\section*{Axial diffusivity of a tilted Sn grain with blocked sidewalls}

\subsection*{1. Premises and conventions}

\begin{itemize}
\item The grain is a straight cylinder, $0<z<L$, with cross-section of width $w$. The axis $z$ is the grain axis; $x,y$ are lateral. The $c$ axis lies in the $xz$ plane at angle $\theta$ from $z$, with $0\le\theta\le\pi/2$:
\begin{equation}
\hat{\mathbf c}=(\sin\theta,\,0,\,\cos\theta).
\end{equation}
\item The solute (Ni) is dilute, with number density $C$. The temperature $T$ is uniform. Diffusion is uniaxial about $\hat{\mathbf c}$, with constants $D_c>0$ along $c$ and $D_a>0$ normal to $c$.
\item The potential of a solute atom is $M=k_BT\ln(C/C_{\rm ref})+U$, with $C_{\rm ref}$ a constant. $U$ collects the driving terms other than concentration, such as stress and a uniform electromigration force. The number flux is
\begin{equation}
\mathbf J=-\mathbf D\,\mathbf G,\qquad
\mathbf G=\frac{C}{k_BT}\nabla M=\nabla C+\frac{C}{k_BT}\nabla U .
\label{flux}
\end{equation}
\item Solute is conserved. No solute crosses the sidewalls: $\boldsymbol\nu\cdot\mathbf J=0$ there, with $\boldsymbol\nu$ the lateral wall normal.
\end{itemize}

\subsection*{2. The tensor in grain axes}

Uniaxial symmetry gives $\mathbf D=D_a\mathbf 1+(D_c-D_a)\hat{\mathbf c}\hat{\mathbf c}^{T}$. Its components are
\begin{align}
D_{xx}&=D_a\cos^2\theta+D_c\sin^2\theta, &
D_{zz}&=D_c\cos^2\theta+D_a\sin^2\theta,\nonumber\\
D_{xz}&=(D_c-D_a)\sin\theta\cos\theta, &
D_{yy}&=D_a,\qquad D_{xy}=D_{yz}=0 .
\label{comp}
\end{align}

\subsection*{3. Axial flux when the lateral flux vanishes}

Set $J_x=J_y=0$ in \eqref{flux}. Since $D_{yy}>0$ and $D_{xx}>0$,
\begin{equation}
G_y=0,\qquad G_x=-s\,G_z,\qquad s=\frac{D_{xz}}{D_{xx}} .
\label{lat}
\end{equation}
Insert this in $J_z=-(D_{xz}G_x+D_{zz}G_z)$:
\begin{equation}
J_z=-D_{\rm eff}\,G_z,\qquad
D_{\rm eff}=D_{zz}-\frac{D_{xz}^2}{D_{xx}}
=\frac{D_{xx}D_{zz}-D_{xz}^2}{D_{xx}} .
\label{schur}
\end{equation}
Expand the numerator:
\begin{align}
D_{xx}D_{zz}-D_{xz}^2
&=D_aD_c(\cos^4\theta+\sin^4\theta)+(D_a^2+D_c^2)\sin^2\theta\cos^2\theta\nonumber\\
&\quad-(D_c^2-2D_aD_c+D_a^2)\sin^2\theta\cos^2\theta\nonumber\\
&=D_aD_c(\cos^2\theta+\sin^2\theta)^2=D_aD_c .
\end{align}
Divide by $D_{xx}$, then divide numerator and denominator by $D_aD_c$:
\begin{equation}
\boxed{\;D_{\rm eff}=\frac{D_aD_c}{D_a\cos^2\theta+D_c\sin^2\theta}
=\left[\frac{\cos^2\theta}{D_c}+\frac{\sin^2\theta}{D_a}\right]^{-1}\;}
\label{main}
\end{equation}

The step used the total $\mathbf G$. Hence \eqref{main} holds whether a concentration gradient, a stress gradient or both supply $G_x$.

If instead the lateral gradient of $M$ vanishes, $G_x=G_y=0$. The lateral flux is then free to take the value $J_x=-D_{xz}G_z$, and the axial coefficient is $D_{zz}$. From \eqref{schur},
\begin{equation}
D_{zz}-D_{\rm eff}=\frac{D_{xz}^2}{D_{xx}}\ge 0 ,
\end{equation}
with equality if and only if $D_c=D_a$, $\theta=0$ or $\theta=\pi/2$.

\subsection*{4. Blocked walls cancel the lateral flux in a slender grain}

The wall condition sets the normal component of $\mathbf J$ to zero at the walls. This section shows that in the slender limit both lateral components, $J_x$ and $J_y$, vanish to leading order throughout the cross-section, away from the ends. Take a uniform force $\mathbf f=-\nabla U$ per atom, and scale
\begin{equation}
x=w\xi,\quad y=w\eta,\quad z=L\zeta,\quad t=\frac{L^2}{D_c}\tau,\quad
\varepsilon=\frac wL,\quad \boldsymbol\varphi=\frac{L\,\mathbf f}{k_BT}.
\end{equation}
Let $\varepsilon\to0$ at fixed $\boldsymbol\varphi$, $\theta$ and $D_c/D_a$. The scaled section $S$ is fixed, bounded and connected, with a piecewise smooth boundary. Away from the ends assume a regular expansion $C=C_0+\varepsilon C_1+\varepsilon^2C_2+\dots$ in functions of $(\xi,\eta,\zeta,\tau)$. Conservation reads
\begin{equation}
D_c\,\partial_\tau C+\varepsilon^{-1}\left[\partial_\xi(LJ_x)+\partial_\eta(LJ_y)\right]+\partial_\zeta(LJ_z)=0 .
\label{cons}
\end{equation}

\textbf{Order $\varepsilon^{-2}$.} The lateral balance is $D_{xx}\partial_\xi^2C_0+D_a\partial_\eta^2C_0=0$, with zero normal flux $\nu_\xi D_{xx}\partial_\xi C_0+\nu_\eta D_a\partial_\eta C_0=0$ on the wall. Multiply by $C_0$ and integrate by parts over $S$:
\begin{equation}
\int_S\left[D_{xx}(\partial_\xi C_0)^2+D_a(\partial_\eta C_0)^2\right]d\xi\,d\eta=0 .
\end{equation}
Both terms are non-negative, so $C_0=C_0(\zeta,\tau)$.

\textbf{Order $\varepsilon^{-1}$.} The leading lateral fluxes, multiplied by $L$, are
\begin{align}
j_x&=-D_{xx}(\partial_\xi C_1-\varphi_xC_0)-D_{xz}(\partial_\zeta C_0-\varphi_zC_0),\nonumber\\
j_y&=-D_a(\partial_\eta C_1-\varphi_yC_0).
\end{align}
Both derive from one function:
\begin{equation}
P=C_1-(\varphi_x\xi+\varphi_y\eta)C_0+s\,\xi\,(\partial_\zeta C_0-\varphi_zC_0),\quad
j_x=-D_{xx}\partial_\xi P,\quad j_y=-D_a\partial_\eta P .
\end{equation}
The axial term of \eqref{cons} has no part at this order, because $\partial_\xi C_0=0$. Hence $\partial_\xi j_x+\partial_\eta j_y=0$ in $S$, with zero normal flux on the wall. Multiply by $P$ and integrate as before: $\partial_\xi P=\partial_\eta P=0$. Therefore
\begin{equation}
j_x=j_y=0\quad\text{at every point of }S .
\end{equation}
This is the premise of Section 3, so the leading axial flux is $LJ_z=-D_{\rm eff}(\partial_\zeta C_0-\varphi_zC_0)$.

\textbf{Order $\varepsilon^{0}$.} Integrate \eqref{cons} over $S$. The lateral divergence integrates to the wall flux, which is zero. In the original variables,
\begin{equation}
\frac{\partial C_0}{\partial t}=\frac{\partial}{\partial z}\left[D_{\rm eff}\left(\frac{\partial C_0}{\partial z}-\frac{f_z}{k_BT}C_0\right)\right].
\label{oned}
\end{equation}
The same $D_{\rm eff}$ governs axial diffusion and axial drift.

\subsection*{5. Two closed-form checks at finite width}

\textbf{Diffusion.} Let $\mathbf f=0$ and, with $A>B>0$ and real $q$,
\begin{equation}
C=A+B\,e^{-D_{\rm eff}q^2t}\cos[q(z-sx)] .
\end{equation}
Then $\partial_xC=-s\,\partial_zC$, so $J_x=J_y=0$ by \eqref{lat}, and the walls are satisfied. The remaining balance is $\partial_tC=D_{\rm eff}\partial_z^2C$, which this field obeys.

\textbf{Drift.} Let $\mathbf f=(0,0,f)$ and
\begin{equation}
C=A\exp\!\left(\frac{s f x}{k_BT}\right).
\label{drift}
\end{equation}
Here $G_x=sfC/k_BT$ and $G_z=-fC/k_BT$, so $G_x=-sG_z$ and the lateral flux is zero. The axial flux is
\begin{equation}
J_z=\frac{D_{\rm eff}f}{k_BT}\,C .
\end{equation}
It does not depend on $z$, so the field is steady. The drift velocity $v=J_z/C=D_{\rm eff}f/k_BT$ is the same at every $x$.

\subsection*{6. Numerical illustration: Ni in a tall narrow Sn grain}

Take a model grain with its $c$ axis tilted by 30$^\circ$, height $L=$ 200 $\mu$m and width $w=$ 10 $\mu$m along $x$, at 400 K. The transport parameters are assumed: $D_c=$ 5000 $\mu$m$^2$/s, $D_a=$ 0.1 $\mu$m$^2$/s, and an electromigration force $f=$ 50 eV/m per Ni atom along $+z$. The ends hold the steady profile \eqref{drift}. The results are those of this model.

\begin{center}
\begin{tabular}{lcc}
 & blocked sidewalls & zero lateral gradient of $M$\\
\hline
axial diffusivity ($\mu$m$^2$/s) & 0.400 & 3750\\
drift velocity (nm/s) & 0.580 & 5440\\
drift time $L/v$ (s) & 344714 & 36.8
\end{tabular}
\end{center}

The free-lateral-flux value exceeds the blocked value by a factor of 9376. By \eqref{drift}, the concentration at the $+x$ wall exceeds that at the $-x$ wall by 2.54\%. This lateral difference cancels the lateral flux. The drift time for blocked sidewalls is 95.8 hours.

Setting $J_x=J_y=0$ in Section 3 replaces $D_{zz}$ by $D_{\rm eff}$; the figure shows both coefficients against the tilt $\theta$, with $D_c=$ 5000 $\mu$m$^2$/s and $D_a=$ 0.1 $\mu$m$^2$/s held fixed. They agree at $\theta=0$ and $\theta=\pi/2$. In between, $D_{\rm eff}$ drops steeply already at small tilt, whereas $D_{zz}$ falls steeply only close to $\pi/2$.

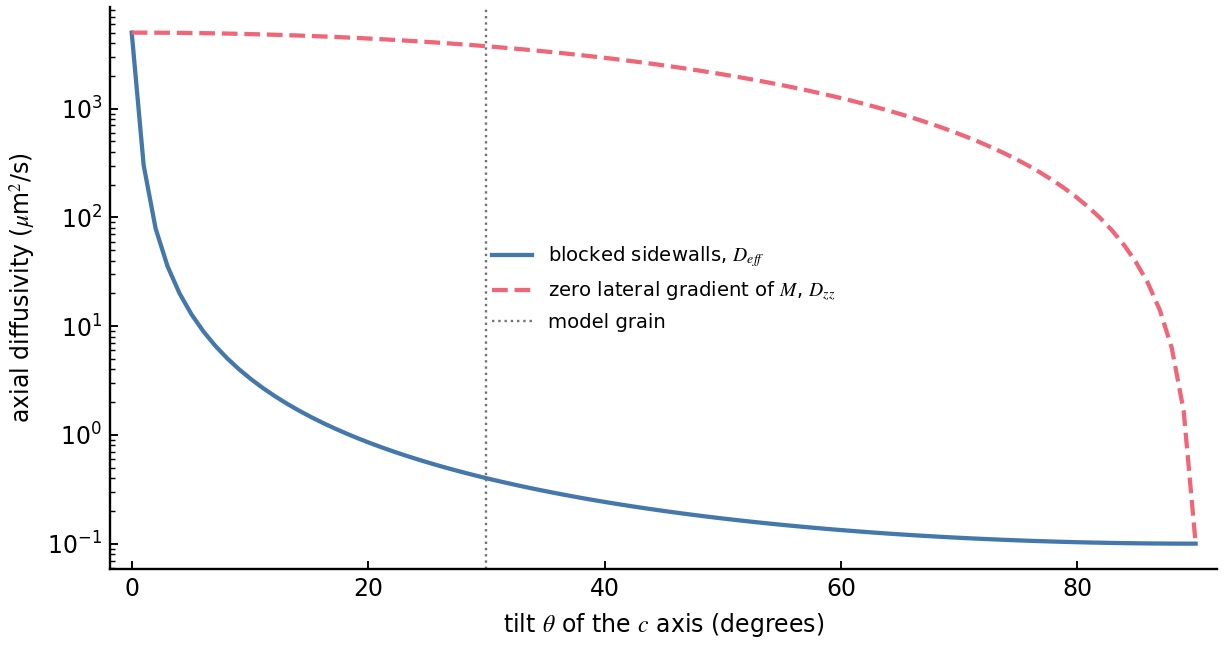

